FOROUHI–BLOOMER INDEX OF A MODEL AMORPHOUS TiO₂ FILM: DISPERSION, REALITY AND SUM-RULE DEFECTS

PROBLEM

Conventions. Fields vary as exp(−iωt), E = ħω. Complex index N = n + ik, relative permittivity ε = N². For E > 0, k > 0 means absorption. P denotes the principal value; integrals over the whole axis have symmetric limits −L and L, with L → ∞.

The film is described by

   k(E) = A(E − Eg)² / (E² − BE + C),   4C > B², A > 0,

with the formula taken literally at every real E. All five optical parameters are assumed values of a model film:

   A = 0.35
   B = 9.0 eV
   C = 21.0 eV²
   Eg = 3.3 eV
   n∞ = 2.2  (limit of n at E → ±∞)

Further data:

   probe energy E₁ = 2.0 eV
   film thickness d = 100 nm
   mass density ρ = 3.8 g/cm³ (assumed)
   atomic masses: Ti 47.867 amu, O 15.999 amu
   atomic numbers: Ti 22, O 8

Tasks.
(a) Derive n(E) from k(E) by a Hilbert transform over the whole axis. Evaluate n and k at E₁.
(b) Find the time kernel of N. Which part of causality survives?
(c) Test the symmetry that a real response requires, at ±E₁ and at E = 0.
(d) Find the absorption that the formula produces at E₁ < Eg, and the loss in one pass through the film.
(e) Show that the f-sum diverges. Find the energy at which its partial value equals the sum for all electrons of the film.
(f) Keep k above Eg, set it to zero for |E| < Eg and continue it as an odd function. Find n(E₁) − n(0) and compare with (a).

SOLUTION

(a) Index from the Hilbert transform

Step 1: shift the energy. Define

   x = E − B/2,   δ = B/2 − Eg,   Q = √(4C − B²)/2.

Then E² − BE + C = x² + Q² ≡ D and E − Eg = x + δ, so

   k = A(x + δ)²/D.

Values:

   Q = 0.866 eV
   δ = 1.20 eV

Step 2: subtract the constant. As E → ±∞, k → A. The remainder is

   k − A = A(2δx + δ² − Q²)/D,

which falls as 1/E. The constant contributes nothing to the transform:

   P∫ dE′/(E′ − E) from −L to L = ln[(L − E)/(L + E)] → 0.

Step 3: dispersion relation. Let F(E) be analytic for Im E ≥ 0 and fall as 1/E. Cauchy's theorem for F(E′)/(E′ − E), with the contour closed in the upper half-plane, gives

   Re F(E) = (1/π) P∫ Im F(E′)/(E′ − E) dE′.

An F with Im F = k − A on the real axis therefore supplies n − n∞ = Re F.

Step 4: construct F. Take

   G = 1/(x + iQ) = (x − iQ)/D.

Its pole lies at E = B/2 − iQ, in the lower half-plane. Two combinations are needed:

   iG = (Q + ix)/D      →  imaginary part x/D, real part Q/D
   −G/Q = (−x/Q + i)/D   →  imaginary part 1/D, real part −x/(QD)

Weight the first by 2δA and the second by A(δ² − Q²). The sum has the required imaginary part, and

   n − n∞ = A[2δQ − (δ² − Q²)x/Q]/D.

Step 5: return to E. With x = E − B/2 the numerator is B₀E + C₀, where

   B₀ = (A/Q)(Q² − δ²)
   C₀ = (A/Q)[2δQ² + (δ² − Q²)B/2].

Insert Q² = C − B²/4 and δ = B/2 − Eg:

   Q² − δ² = −B²/2 + EgB − Eg² + C.

In C₀ the terms in B³ and in EgB² cancel. The result is

   n(E) = n∞ + (B₀E + C₀)/(E² − BE + C)
   B₀ = (A/Q)(−B²/2 + EgB − Eg² + C)
   C₀ = (A/Q)[(Eg² + C)B/2 − 2EgC].

Units: A/Q is in 1/eV. The bracket of B₀ is in eV² and that of C₀ in eV³, so B₀ is in eV and C₀ in eV².

Step 6: numbers.

   B₀ = −0.279 eV
   C₀ = 1.98 eV²
   D(E₁) = 7 eV²

   n(E₁) = 2.2 + (1.42 eV²)/(7 eV²) = 2.404
   k(E₁) = 0.35 × (1.69 eV²)/(7 eV²) = 0.0845

Check at E = Eg. There x = −δ and D = δ² + Q², so the formula of step 4 reduces to n(Eg) = n∞ + Aδ/Q = 2.685.

Shape of k. Setting dk/dx = 0 away from the zero at x = −δ gives D = x(x + δ), hence x = Q²/δ. The maximum is

   k_max = A(1 + δ²/Q²) = 1.02  at  E = B/2 + Q²/δ = 5.12 eV.

Beyond it k descends towards A = 0.35, not towards zero.

(b) Time kernel: what survives

Step 1: combine n and k. The two weights in F form a square:

   2iδ − (δ² − Q²)/Q = −(δ − iQ)²/Q.

Hence

   N(E) = n∞ + iA + r/(E − B/2 + iQ),   r = −(A/Q)(δ − iQ)².

Step 2: transform to time. Write the last term as

   F(E) = ∫ f(t) exp(iEt/ħ) dt.

The kernel is

   f(t) = 0                                    for t < 0
   f(t) = −(i/ħ) r exp(−iBt/2ħ) exp(−Qt/ħ)   for t > 0.

Proof by insertion: the integral from 0 to ∞ of exp[(ix − Q)t/ħ] is ħ/(Q − ix), and −i/(Q − ix) = 1/(x + iQ).

The amplitude decays with the time ħ/Q = 0.760 fs.

Step 3: pass to the permittivity. With N∞ = n∞ + iA,

   ε − N∞² = 2N∞F + F².

The right side is analytic in the upper half-plane and vanishes at infinity. The kernel of ε − N∞² is therefore also zero for t < 0.

Result: no response precedes its cause. The defect is of another kind. The phase factor exp(−iBt/2ħ) turns f(t) through the complex plane, with period 2h/B = 0.919 fs, and the instantaneous part N∞ has the imaginary part A. The kernel of N is complex.

(c) Reality condition

Step 1: the condition. A real electric field must produce a real displacement, so the time kernel of ε is real. Its transform then obeys, at real E,

   ε(−E) = ε*(E).

Since ε = N², this leaves N(−E) = ±N*(E). Where n is positive at both E and −E, the upper sign holds:

   n(−E) = n(E),   k(−E) = −k(E).

Step 2: the model. For E > 0,

   k(−E) = A(E + Eg)²/(E² + BE + C) > 0.

Thus k is not odd. In the complex plane, the condition pairs a pole at B/2 − iQ with one at −B/2 − iQ; the function N of part (b) has the first pole and lacks the second.

Step 3: numbers at −E₁, with denominator E₁² + BE₁ + C = 43 eV².

   n(−E₁) = 2.259;  required: 2.404
   k(−E₁) = 0.229;  required: −0.0845

Step 4: zero energy. The condition makes ε(0) real if ε is regular there. The model gives

   n(0) = n∞ + C₀/C = 2.294
   k(0) = AEg²/C = 0.181
   Im ε(0) = 2n(0)k(0) = 0.833.

The value required is 0.

The energy E is varied in the plot of n(E), n(−E), k(E) and −k(−E), with A = 0.35, B = 9.0 eV, C = 21.0 eV², Eg = 3.3 eV and n∞ = 2.2 held fixed. The reality condition requires the two n curves to coincide, and likewise the two k curves. Instead, the n curves differ strongly around the maximum of n(E), and the k curves stay apart throughout, even at Eg, where k(E) touches zero.

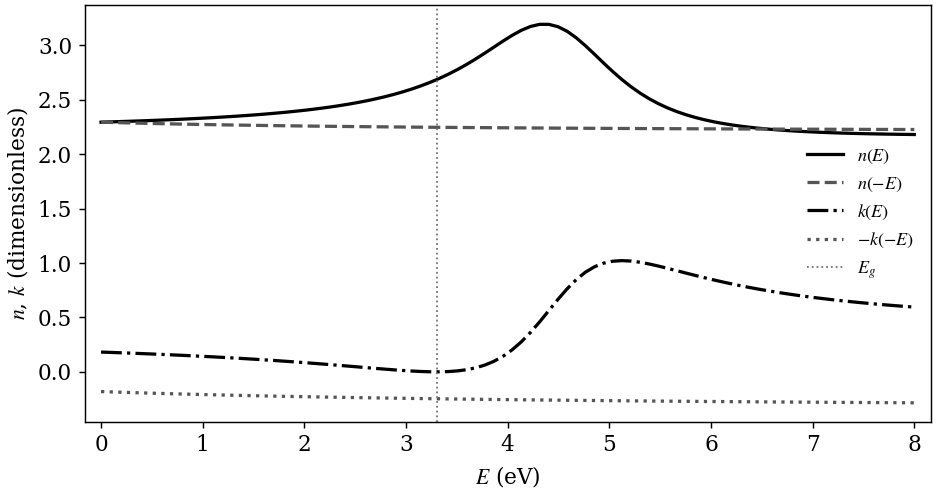

(d) Absorption below Eg

The numerator (E − Eg)² vanishes at the single point E = Eg and is positive on both sides of it. Eg is thus a point of zero absorption, not an edge below which absorption is absent.

Step 1: absorption coefficient. A wave exp(iNEz/ħc) has an intensity proportional to exp(−2kEz/ħc), so

   α = 2kE/(ħc).

At E₁:

   α = 2 × 0.0845 × 2.0 eV/(197 eV nm)
     = 0.00171 nm⁻¹
     = 1.71 × 10⁴ cm⁻¹.

Step 2: one pass. Without reflections, the absorbed fraction is

   1 − exp(−αd) = 1 − exp(−0.171) = 15.7 %.

If k is zero below Eg, this fraction is 0.

(e) The f-sum

Step 1: the rule. Premises: N is analytic in the upper half-plane and regular on the real axis, N(−E) = N*(E), and at high energy all electrons respond as free nonrelativistic particles. With electron density Nₑ,

   N → 1 − Ω²/(2E²),   Ω² = ħ²Nₑe²/(ε₀mₑ),

with a remainder that falls faster than 1/E².

Integrate E(N − 1) along the real axis and back over a large upper semicircle. The closed integral is zero. The arc contributes −iπΩ²/2, so the axis contributes iπΩ²/2. Take the imaginary part and use that Ek is even:

   ∫ Ek dE from 0 to ∞ = πΩ²/4.

Step 2: partial sum of the model. Put κ = δ² − Q² and E = x + B/2. Then

   Ek = A{E + 2δ + [(κ + δB)x + κB/2 − 2δQ²]/D}.

Integrate from 0 to L, with D(0) = C:

   S(L) = A{ L²/2 + 2δL + ½(κ + δB) ln[D(L)/C]
            + [(κB/2 − 2δQ²)/Q] × [arctan((L − B/2)/Q) + arctan(B/(2Q))] }.

The leading term is AL²/2. Therefore S(L) → ∞: the constant limit k → A carries unlimited oscillator strength.

Step 3: electrons in the film. One formula unit holds 22 + 2 × 8 = 38 electrons and has the mass 47.867 amu + 2 × 15.999 amu = 79.865 amu. Hence

   Nₑ = 38 × ρ/(79.865 amu) = 1.09 × 10²⁴ cm⁻³
   Ω = 38.7 eV
   πΩ²/4 = 1180 eV².

Step 4: crossing energy. S(L) increases with L because Ek ≥ 0 for E ≥ 0. The equation S(L) = πΩ²/4 has the root

   L = 79.3 eV.

Up to this energy the model has already used the strength of every electron in the film, core electrons included. Above it, the partial sum exceeds the total that the f-sum rule permits.

(f) Same absorption above Eg, with the gap and the parity restored

Step 1: new absorption. Define K(E) = k(E) for E > Eg, K(E) = 0 for |E| < Eg, and K(−E) = −K(E).

An unsubtracted transform now fails. For odd K it reads

   (2/π) P∫ E′K(E′)/(E′² − E²) dE′ from 0 to L,

and its integrand tends to A/E′. The integral grows as (2A/π) ln L. At large L, each tenfold increase of the cut-off adds 0.513 to n. In part (a) the equal limits of k at both ends cancelled this growth; for odd K the two ends add.

Step 2: subtract once. Let N be analytic in the upper half-plane, with Im N = K on the axis and growth no faster than ln E. Since K(0) = 0, N(0) is real and [N(E) − N(0)]/E is regular at E = 0. It falls as (ln E)/E, so the dispersion relation applies to it:

   n(E) − n(0) = (E/π) P∫ K(E′)/[E′(E′ − E)] dE′.

Join the contributions of E′ and −E′ with K odd:

   n(E) − n(0) = (2E²/π) P∫ K(E′)/[E′(E′² − E²)] dE′ from Eg to ∞.

For E₁ < Eg the integrand has no pole in the range, and P may be dropped.

Step 3: dimensionless form. Set E′ = Eg/u, s = E₁/Eg, b = B/Eg and c̄ = C/Eg². Then

   n(E₁) − n(0) = (2As²/π) ∫ u(1 − u)² / [(1 − s²u²)(1 − bu + c̄u²)] du from 0 to 1.

With s = 0.606, b = 2.73 and c̄ = 1.93, numerical quadrature gives

   n(E₁) − n(0) = 0.0624   (gap and odd parity restored).

Step 4: comparison. The formula of part (a) gives

   n(E₁) − n(0) = 2.404 − 2.294 = 0.109.

This is 1.75 times the restored value. Both numbers use the same k above Eg. The functions k and K differ only at E < Eg, negative energies included; the excess is the net effect of that whole range.

Step 5: what the repair leaves. K still tends to A at high energy, so ∫ EK dE still diverges. Restoring the gap and the parity removes the defects of (c) and (d), but not that of (e). A finite f-sum also requires a k that falls fast enough for ∫ Ek dE to converge.

RESULTS FOR THE MODEL FILM

   n(E₁) = 2.404,  k(E₁) = 0.0845
   Im ε(0) = 0.833 instead of 0
   loss in one pass at E₁ = 15.7 % instead of 0
   f-sum of all electrons reached at 79.3 eV
   n(E₁) − n(0) = 0.109 from the original formula, 0.0624 with gap and parity restored